# The Gaussian-shape assumption in columnar recombination

## 1. The column and its rate equation

A silicon ion that crosses a screen oxide leaves a column of electron–hole pairs. We follow these pairs under three premises.

- The track is straight, isolated, normal to the film and uniform along its length. No carriers cross the faces of the film, so the densities depend on the distance $r$ from the axis and on the time $t$.
- Electrons and holes start with the same profile and have the same constant diffusivity $D$. There is no applied field and no trapping.
- They recombine at the rate $k\,n_e n_h$ per unit volume, with constant $k$.

The two densities then remain equal, $n_e=n_h=n$, no space-charge field arises, and

$$\frac{\partial n}{\partial t}=D\nabla^2 n-kn^2. \tag{1}$$

The line density, or number of pairs per unit length, is $N(t)=\int n\,d^2r$, with $d^2r=2\pi r\,dr$. We take $n$ and its gradient to decay fast enough at large $r$ for boundary terms to vanish.

Write a normalised Gaussian, whose $1/e$ radius is $\sqrt\sigma$, as

$$G_\sigma(r)=\frac{e^{-r^2/\sigma}}{\pi\sigma}.$$

The initial profile is $n(r,0)=N_0G_{b^2}(r)$. Diffusion for a time $t$ turns $G_\sigma$ into $G_{\sigma+4Dt}$, and multiplying two Gaussians gives

$$G_\sigma^2=\frac{G_{\sigma/2}}{2\pi\sigma},\qquad \int G_\sigma G_{\sigma'}\,d^2r=\frac{1}{\pi(\sigma+\sigma')}. \tag{2}$$

We use four abbreviations:

$$\tau=\frac{4Dt}{b^2},\qquad s=b^2(1+\tau),\qquad L=\ln(1+\tau),\qquad g=\frac{kN_0}{8\pi D}.$$

Here $s$ is the squared radius of a freely diffusing column, $L$ is a logarithmic time, and $g$ is the dimensionless strength of recombination.

> **Predict.** Integrate equation (1) over the plane. Which term drops out, and is the result a closed equation for $N$?

## 2. Where the assumption enters

The diffusion term integrates to zero, leaving $dN/dt=-k\int n^2\,d^2r$. This equation is not closed, because the integral depends on how the carriers are distributed. Collect that dependence in a shape factor,

$$\chi=\frac{2\pi s}{N^2}\int n^2\,d^2r.$$

Then $d(1/N)/dt=k\chi/(2\pi s)$. Since $dL/dt=4D/s$, integration gives

$$\frac{N_0}{N}=1+g\int_0^L\chi\,dL'. \tag{3}$$

The assumption under study enters at this point: **the profile keeps the Gaussian shape of free diffusion, and recombination changes its amplitude alone**, so that $n=N(t)\,G_s$. By (2) this sets $\chi=1$. Calling the resulting line density $N_G$, we obtain the logarithmic recombination law,

$$\frac1{N_G}=\frac1{N_0}+\frac{k}{8\pi D}\ln\!\left(1+\frac{4Dt}{b^2}\right). \tag{4}$$

For $gL\gg1$ it gives $N_G\to8\pi D/(kL)$, which is independent of $N_0$. We measure the error of the assumption by

$$\Delta=\frac{N}{N_G}-1.$$

> **Predict.** Put $n=N_GG_s$ back into (1). Where does this profile lose too few carriers, and what sign do you expect for $\Delta$?

The Gaussian satisfies the diffusion equation by itself, and $dN_G/dt=-kN_G^2/(2\pi s)$. What remains is

$$\frac{\partial n}{\partial t}-D\nabla^2n+kn^2=\frac{kN_G^2}{2\pi s}\,G_s\left(2e^{-r^2/s}-1\right).$$

This residual is positive for $r^2<s\ln2$ and negative outside. The assumed profile loses the same fraction of its carriers at each radius, which is too few in the core and too many in the wings. Recombination therefore flattens the profile, and the next section shows that this makes $\Delta$ positive at leading order.

## 3. The first correction

Drop the assumption and expand in $g$ at fixed $L$. Write $n=u+n_1+\dots$, where $u=N_0G_s$ is the freely diffusing column and $n_1$ is of order $g$ relative to it. Equation (1) gives

$$\frac{\partial n_1}{\partial t}=D\nabla^2n_1-ku^2,\qquad n_1(r,0)=0.$$

> **Predict.** The pairs lost during a short interval leave a deficit in the profile. What is its squared radius at birth, and what is it at a later time?

Let the interval be $dt'$ at time $t'$, and put $s'=b^2+4Dt'$. By (2), the density removed is

$$ku^2\,dt'=gN_0\,G_{s'/2}\,\frac{ds'}{s'}.$$

The deficit is born with squared radius $s'/2$, half that of the column. Diffusion up to time $t$ adds $s-s'$, making it $s-s'/2$. The equation for $n_1$ is linear, so the deficits add:

$$n_1=-gN_0\int_{b^2}^{s}G_{s-s'/2}\,\frac{ds'}{s'}. \tag{5}$$

Each deficit is narrower than $G_s$, whereas the Gaussian assumption gives each the full width of the column.

The shape factor needs two integrals of the profile. Each Gaussian in (5) is normalised, so the first is

$$N=N_0\left[1-gL+O(g^2)\right].$$

For the second, use $n^2=u^2+2un_1+\dots$ and the overlap in (2). With $x=s'/s$,

$$\int n^2\,d^2r=\frac{N_0^2}{2\pi s}\left[1-2g\int_{e^{-L}}^{1}\frac{dx}{x\,(1-x/4)}+O(g^2)\right].$$

The integrand splits into $1/x+1/(4-x)$, so the integral over $x$ equals $L+f(L)$, where

$$f(L)=\ln\frac{4-e^{-L}}{3}.$$

> **Predict.** One of the terms $L$ and $f(L)$ describes the loss of carriers, and the other the change of shape. Which survives in $\chi$?

Dividing by $N^2=N_0^2[1-2gL+O(g^2)]$ cancels the term in $L$:

$$\chi=1-2g\,f(L)+O(g^2).$$

The function $f$ rises from $0$ towards $\ln(4/3)$. At this order, therefore, $\chi<1$ for $t>0$: the flattened column recombines more slowly than the Gaussian $G_s$ carrying the same number of pairs.

Insert $\chi$ into (3). The dilogarithm $\mathrm{Li}_2(z)=\sum_{m\ge1}z^m/m^2$ obeys $d\,\mathrm{Li}_2(e^{-L}/4)/dL=\ln(1-e^{-L}/4)$, which gives

$$\frac{N_0}{N}=1+gL-2g^2F(L)+O(g^3), \tag{6}$$

$$F(L)=\int_0^L f\,dL'=L\ln\frac43-\mathrm{Li}_2\!\left(\frac14\right)+\mathrm{Li}_2\!\left(\frac{e^{-L}}{4}\right).$$

The logarithmic law is thus correct through first order in $g$. Its first correction is

$$\Delta=\Delta_1+O(g^3),\qquad \Delta_1=2g^2F(L)>0. \tag{7}$$

For small $L$ we have $f\simeq L/3$ and $F\simeq L^2/6$, so $\Delta_1\simeq(gL)^2/3$.

## 4. The coupling in a model screen oxide

Take a model oxide at 300 K. The following parameters are assumed, and the numbers that follow from them belong to this model.

| Assumed parameter | Value |
|---|---|
| Electronic energy loss of the silicon ion, $S_e$ | 200 eV/nm |
| Energy spent per pair, $E_p$ | 20 eV |
| Relative permittivity, $\varepsilon_r$ | 4 |
| Initial column radius, $b$ | 3 nm |
| Diffusivity of each carrier, $D$ | 10⁻⁵ cm²/s |

The initial line density is $N_0=S_e/E_p$, or 10 pairs per nm. The diffusion time $b^2/4D$ is 2.25 ns.

Assume also that $k$ is the Langevin coefficient, $k=2q\mu/(\varepsilon_r\varepsilon_0)$, where $q$ is the elementary charge. Each mobility follows the Einstein relation for non-degenerate carriers, $\mu=qD/(k_BT)$. These premises give a $k$ of 3.50 × 10⁻¹⁰ cm³/s.

> **Predict.** Would a larger diffusivity make $g$ small?

It would not, because $k$ is proportional to $D$ and the diffusivity cancels:

$$g=N_0r_c,\qquad r_c=\frac{q^2}{4\pi\varepsilon_r\varepsilon_0k_BT}.$$

The length $r_c$ is 13.9 nm, so $g$ is 139. With a coupling this large, we need a result valid for any $g$ to decide over what times (7) describes the error.

## 5. Two bounds that hold for any coupling

Without diffusion, an initial density $\nu$ decays in a time $\theta$ to

$$\phi(\nu,\theta)=\frac{\nu}{1+k\theta\nu}.$$

With subscripts denoting partial derivatives,

$$\phi_\theta=-k\phi^2=-k\nu^2\phi_\nu,\qquad \phi_{\nu\nu}=-\frac{2k\theta}{(1+k\theta\nu)^3}\le0. \tag{8}$$

Apply this decay to a Gaussian of squared radius $\sigma$. The substitution $y=e^{-r^2/\sigma}$ gives the surviving line density,

$$M(\sigma)=\int\phi(N_0G_\sigma,t)\,d^2r=\frac{\pi\sigma}{kt}\ln\!\left(1+\frac{ktN_0}{\pi\sigma}\right).$$

> **Predict.** Compare two histories: the column recombines for a time $t$ and then diffuses, or it diffuses for a time $t$ and then recombines. Which leaves more pairs, and where does the solution of (1) lie?

**Recombination first gives a lower bound.** Fix $t$, and for $0\le t'\le t$ define

$$Q(t')=\int\phi\big(n(r,t'),\,t-t'\big)\,d^2r.$$

This is the line density that would survive to $t$ if diffusion were switched off at $t'$. Differentiate using (1). The recombination terms cancel by (8), and integration by parts gives

$$\frac{dQ}{dt'}=D\int\phi_\nu\nabla^2n\,d^2r=-D\int\phi_{\nu\nu}\,|\nabla n|^2\,d^2r\ge0.$$

Since $Q(0)=M(b^2)$ and $Q(t)=N(t)$, it follows that $N\ge M(b^2)$.

**Diffusion first gives an upper bound.** The function $v=\phi(u,t)$ starts from the same profile as $n$. Because $u$ satisfies the diffusion equation, (8) gives

$$\frac{\partial v}{\partial t}-D\nabla^2v+kv^2=-D\,\phi_{\nu\nu}\,|\nabla u|^2\ge0.$$

The comparison theorem for parabolic equations applies to bounded smooth solutions whose reaction term is Lipschitz over their range, as $kn^2$ is here. It yields $n\le v$, and hence $N\le M(s)$.

Using $ktN_0/(\pi b^2)=2g\tau$, the two bounds become

$$\frac{\ln(1+2g\tau)}{2g\tau}\;\le\;\frac{N}{N_0}\;\le\;\frac{1+\tau}{2g\tau}\,\ln\!\left(1+\frac{2g\tau}{1+\tau}\right). \tag{9}$$

The logarithm on the right is the smaller of the two, so the bounds differ by a factor of at most $1+\tau$, whatever the value of $g$.

> **Predict.** Let $\tau\to0$ at fixed $a=2g\tau$, so that the bounds meet. Do they reproduce $\Delta_1$?

In this limit $N/N_0=\ln(1+a)/a$ and $N_G/N_0=1/(1+a/2)$. Therefore

$$\Delta=\left(1+\frac a2\right)\frac{\ln(1+a)}{a}-1=\frac{a^2}{12}-\frac{a^3}{12}+\dots$$

The leading term equals $(g\tau)^2/3$, in agreement with (7). The next term is $-a$ times the first. At large $g$ the first correction thus describes the error for $a\ll1$, that is, for $t\ll t_*=\pi b^2/(kN_0)$. In the model oxide $t_*$ is 8.08 ps.

## 6. The size of the correction

Dividing (9) by $N_G/N_0=1/(1+gL)$ and subtracting one gives bounds $\Delta_-\le\Delta\le\Delta_+$. For the model oxide they compare with the first correction as follows.

| $\tau$ | $t$ (ps) | $N_G/N_0$ | $\Delta_1$ | $\Delta_-$ | $\Delta_+$ |
|---|---|---|---|---|---|
| 0.0001 | 0.225 | 0.986 | 6.46 × 10⁻⁵ | 6.22 × 10⁻⁵ | 6.36 × 10⁻⁵ |
| 0.001 | 2.25 | 0.878 | 0.00645 | 0.00496 | 0.00508 |
| 0.01 | 22.5 | 0.419 | 0.637 | 0.140 | 0.145 |
| 0.1 | 225 | 0.0701 | 56.3 | 0.723 | 0.843 |
| 1 | 2250 | 0.0103 | 2360 | 0.972 | 2.46 |

The lower bound is positive at all five times, so the logarithmic law underestimates survival at each of them. In the first row, where $t\ll t_*$, the first correction exceeds $\Delta$ by at most 3.9 per cent of $\Delta$. In the last three rows, where $t>t_*$, it is more than four times the upper bound, and the size of the error must be read from (9).

At 225 ps the logarithmic law leaves 0.701 pairs per nm. Equation (1) leaves between 1.21 and 1.29 pairs per nm, which is 72 to 84 per cent more. After one diffusion time, $N$ is between 1.97 and 3.46 times $N_G$.

> **Predict.** Raise $N_0$ at fixed $t$, $k$, $D$ and $b$. Does the surviving line density approach a limit, as (4) says?

## 7. Survival at high initial density

It does not. For large $N_0$, both bounds have the form

$$M(\sigma)\simeq\frac{\pi\sigma}{kt}\ln\frac{ktN_0}{\pi\sigma},$$

with $\sigma=b^2$ or $\sigma=s$. The solution lies between them, so $N$ grows without limit, in proportion to $\ln N_0$ up to a bounded factor.

The local density does have a ceiling, since $n\le v<1/(kt)$. In the bounding profile $v$, however, the density exceeds half this ceiling out to $r^2=s\ln[ktN_0/(\pi s)]$. Extra initial pairs enlarge this saturated core, and a profile of prescribed width cannot follow that growth.

In the model oxide at 225 ps, multiplying $N_0$ by 10 multiplies $N_G$ by 1.07. By (9), it multiplies $N$ by a factor between 1.57 and 1.81. Under the premises of Section 1, with its Gaussian initial profile, the saturation of (4) as $N_0\to\infty$ at fixed $t>0$ is therefore a consequence of the Gaussian-shape assumption, and dropping that assumption replaces it with logarithmic growth.

The surviving line density at 225 ps is plotted against $N_0$, with $k$, $D$ and $b$ held at their values for the model oxide. The logarithmic law (4) and the two bounds (9) nearly coincide at small $N_0$, but $N_G$ levels off at 0.753 pairs per nm, a limit it has almost reached at the model's 10 pairs per nm. The bounds, between which the solution of (1) lies, keep rising and become straight lines on the logarithmic axis.

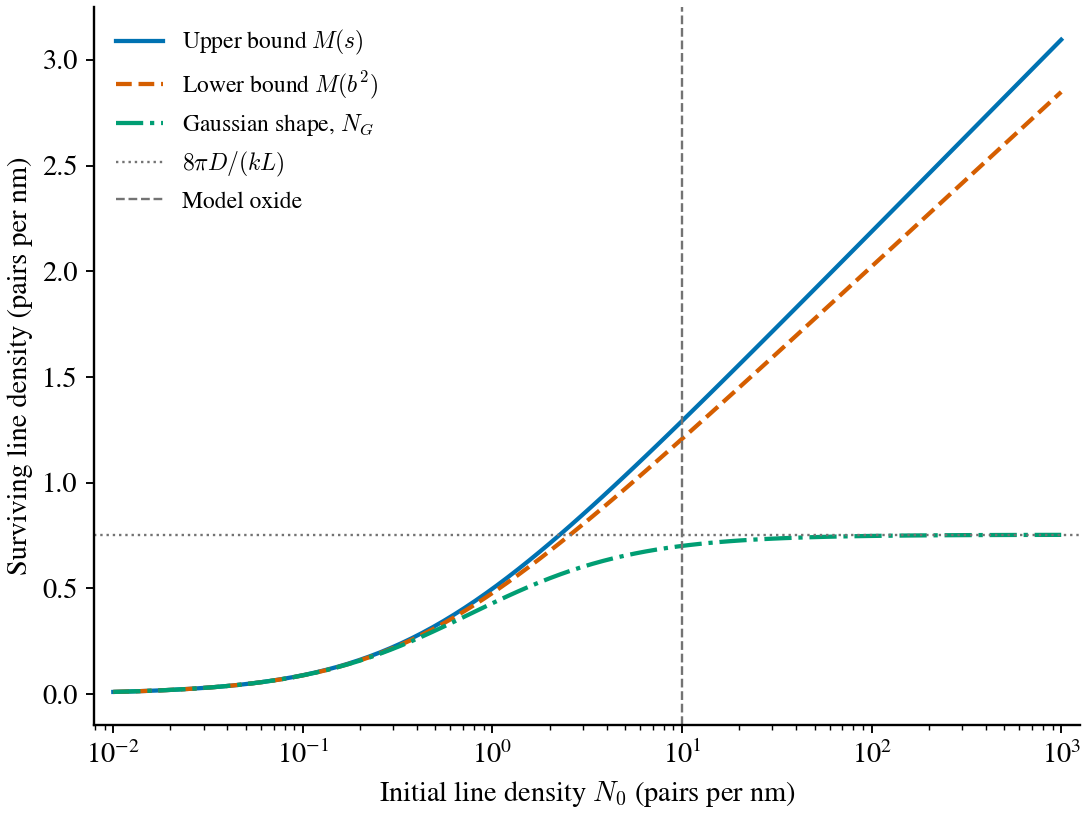

